# A carbon mass defect in silicon: when logarithms of a product add

## Premises

**Lecturer:** Put one carbon atom of mass $M'=$ 12 amu on a site of a harmonic silicon crystal whose other atoms have $M=$ 28.09 amu. The force constants stay unchanged. The mass defect is $\varepsilon=1-M'/M=$ 0.573.

In mass-weighted displacements, let $D_0$ and $D$ be the dynamical matrices without and with the defect. Their eigenvalues are $x=\omega^2$. Let $P$ project onto the three displacements $|0\alpha\rangle$ of the defect site. Then

$$D=SD_0S,\qquad S=1+\left[(1-\varepsilon)^{-1/2}-1\right]P .$$

With $G_0(z)=(z-D_0)^{-1}$, tetrahedral site symmetry gives $PG_0P=g(z)P$. Since $S^{-2}=1-\varepsilon P$,

$$z-D=S(z-D_0)BS,\qquad B=1-\varepsilon zG_0P,\qquad d(z)=1-\varepsilon zg(z).$$

Logarithms are principal, with imaginary part in $(-\pi,\pi]$. We set $z=x+i\eta$, and let the crystal grow to infinity before $\eta\to0^+$.

**Student:** I need a spectrum to get numbers.

**Lecturer:** Take an assumed semi-elliptic site density on $0\le x\le x_m$,

$$\rho(x)=\frac{8}{\pi x_m^2}\sqrt{x(x_m-x)},\qquad g(z)=\int_0^{x_m}\frac{\rho(x')\,dx'}{z-x'} .$$

We assume that its top lies at the compiled TO wavenumber of silicon, 517 cm$^{-1}$ (Ioffe Institute, 300 K). Above the band, write $x/x_m=(1+q)^2/(4q)$ with $0<q<1$. The integral gives

$$x_mg=8\left[\frac{x}{x_m}-\frac12-\sqrt{\frac{x}{x_m}\left(\frac{x}{x_m}-1\right)}\right]=4q,\qquad d=1-\varepsilon(1+q)^2 .$$

As $x$ rises from $x_m$, $q$ falls from 1 to 0. Here $4\varepsilon>1$, so $d$ starts negative and crosses zero once, at

$$q_L=\varepsilon^{-1/2}-1,\qquad \frac{x_L}{x_m}=\frac{1}{4\sqrt\varepsilon\,(1-\sqrt\varepsilon)} .$$

This local-mode frequency corresponds to 603 cm$^{-1}$.

## Wrong attempt: how much of the local mode sits on carbon?

**Student:** This is the attempt you marked wrong. I still want to see why. A logarithm turns a product into a sum:

$$\ln(z-D)=2\ln S+\ln(z-D_0)+\ln B. \tag{W}$$

Let $n_\alpha(x)$ be the total weight of $|0\alpha\rangle$ in modes with eigenvalue up to $x$. An eigenvalue $\lambda$ gives $\operatorname{Im}\ln(x+i0-\lambda)=\pi$ for $\lambda>x$ and zero for $\lambda<x$. Hence

$$n_\alpha(x)=1-\frac1\pi\operatorname{Im}\langle0\alpha|\ln(x+i0-D)|0\alpha\rangle .$$

Because $(G_0P)^2=gG_0P$, we have $\ln B=(G_0P/g)\ln d$, whose diagonal element is $\ln d$. The element of $\ln S$ is real. So (W) gives

$$\Delta n_\alpha(x)=-\frac1\pi\operatorname{Im}\ln d(x+i0).$$

At $x_L$ this jumps from $-1$ to 0. The local mode therefore has weight $w=1$ on carbon. **That is my wrong answer.**

## The symptom

**Lecturer:** Weight one would make $|0\alpha\rangle$ itself an eigenvector of $D$. Its eigenvalue would equal its expectation value. The mean of $\rho$ is $x_m/2$, so

$$\langle0\alpha|D|0\alpha\rangle=\frac{x_m}{2(1-\varepsilon)} .$$

That corresponds to 559 cm$^{-1}$, whereas the zero of $d$ lies at 603 cm$^{-1}$.

**Student:** Perhaps the semi-ellipse is to blame.

**Lecturer:** Both numbers come from the same semi-ellipse. Also, $D_0=S^{-1}DS^{-1}$, and $|0\alpha\rangle$ is an eigenvector of $S$. Your answer would make it an eigenvector of $D_0$ too, and $\rho$ would collapse to a single line. Any $\rho$ with a finite width contradicts that.

## The faulty line

**Student:** But determinants multiply. Surely their logarithms add, and (W) follows.

**Lecturer:** What follows is a statement about traces. From $\det e^X=e^{\operatorname{tr}X}$, invertible matrices $A$ and $C$ with principal logarithms obey

$$\operatorname{tr}\ln(AC)=\operatorname{tr}\ln A+\operatorname{tr}\ln C+2\pi ik,\qquad k\in\mathbb Z .$$

Line (W) drops the trace. Jacobi's formula, $d\ln\det M=\operatorname{tr}(M^{-1}dM)$, shows where the trace enters:

$$\operatorname{tr}\left[(AC)^{-1}d(AC)\right]=\operatorname{tr}\left[C^{-1}(A^{-1}dA)C\right]+\operatorname{tr}\left[C^{-1}dC\right].$$

Cyclicity removes $C^{-1}$ and $C$ from the first term. A single diagonal element gives no such permission, and you took a single diagonal element.

## The mended derivation

**Student:** Then what does $\ln d$ count?

**Lecturer:** Modes of the whole crystal. Write $P=UU^\dagger$, where the columns of $U$ are the three $|0\alpha\rangle$. The identity $\det(1+XY)=\det(1+YX)$ reduces $\det B$ to a $3\times3$ determinant:

$$\frac{\det(z-D)}{\det(z-D_0)}=\frac{\det(1-\varepsilon zU^\dagger G_0U)}{(1-\varepsilon)^3}=\left[\frac{d(z)}{1-\varepsilon}\right]^3 .$$

Each factor $x+i0-\lambda$ loses a phase $\pi$ as $x$ passes $\lambda$. The change in the number of modes up to $x$ is therefore

$$\Delta N(x)=-\frac3\pi\arg d(x+i0),$$

with the phase followed continuously from zero at $x<0$, where $d>0$. In the band, $\operatorname{Im}d=\pi\varepsilon x\rho\ge0$, so $\arg d$ stays between 0 and $\pi$. Between $x_m$ and $x_L$ it equals $\pi$, and $\Delta N=-3$. Above $x_L$, $\Delta N=0$. Three local modes lie at $x_L$.

**Student:** I get one mode. The principal logarithm of the negative number $d^3$ has imaginary part $\pi$, not $3\pi$.

**Lecturer:** That is the $2\pi i$ in the trace identity. The sum of three logarithms, $3\ln d$, keeps the continuous phase; the principal $\ln d^3$ discards $2\pi$ of it and loses two modes.

**Student:** And the weight on carbon?

**Lecturer:** Take it from the resolvent, where products can be inverted in order:

$$(z-D)^{-1}=S^{-1}B^{-1}G_0S^{-1}.$$

Since $PB=dP$, we have $PB^{-1}=P/d$, and hence

$$\langle0\alpha|(z-D)^{-1}|0\alpha\rangle=\frac{(1-\varepsilon)g(z)}{d(z)} .$$

The weight is the residue at $x_L$. Differentiating $x/x_m=(1+q)^2/(4q)$ gives $x_m\,d'(x_L)=8\varepsilon q_L^2/(1-q_L)$. With $\varepsilon=(1+q_L)^{-2}$,

$$w=\frac{(1-\varepsilon)g(x_L)}{d'(x_L)}=\frac{(1-\varepsilon)(1-q_L)}{2\varepsilon q_L}=\frac{(1-q_L)(2+q_L)}{2} .$$

**Student:** There are three degenerate modes. Does each one have this weight?

**Lecturer:** Let $Q$ project onto them. Site symmetry gives $PQP=wP$. Both projectors have rank three, and $QPQ$ has the same nonzero eigenvalues as $PQP$, so $QPQ=wQ$. Every normalised local mode has weight $w$ on carbon. In mass-weighted displacements this is the carbon atom's share of the mode's kinetic energy.

## The size of the error

**Student:** So how wrong was I?

**Lecturer:** For this model of carbon in silicon:

| Quantity | From (W) | Mended |
|---|---|---|
| Weight of a local mode on carbon | 1 | 0.788 |
| Weight of a local mode on silicon atoms | 0 | 0.212 |

Your carbon weight is too large by 0.212, a factor of 1.27. By completeness, the same 0.212 is the part of each carbon displacement $|0\alpha\rangle$ that remains in the band modes. Line (W) had removed it entirely.

The defect mass $M'$ is varied in the plot, with $M=$ 28.09 amu and the semi-elliptic density held fixed; the curve shows the weight $w$ of a local mode on the defect atom, and the horizontal line shows the value from (W). The two approach each other only as $M'\to0$. The mended weight falls steadily as the defect gets heavier, and vanishes as $M'$ approaches 21.1 amu, where $4\varepsilon=1$ and the local mode reaches the band edge.

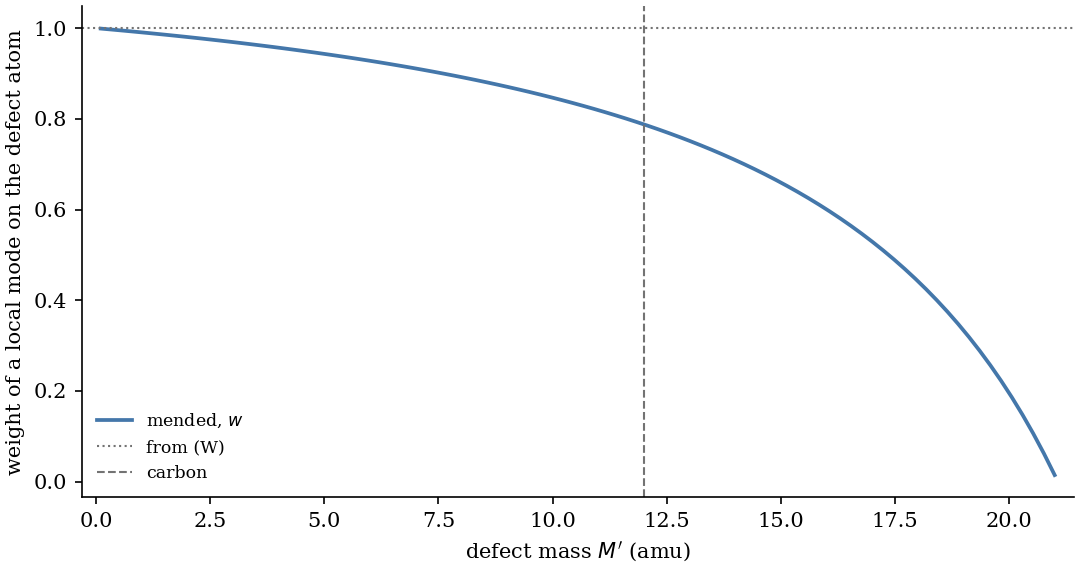

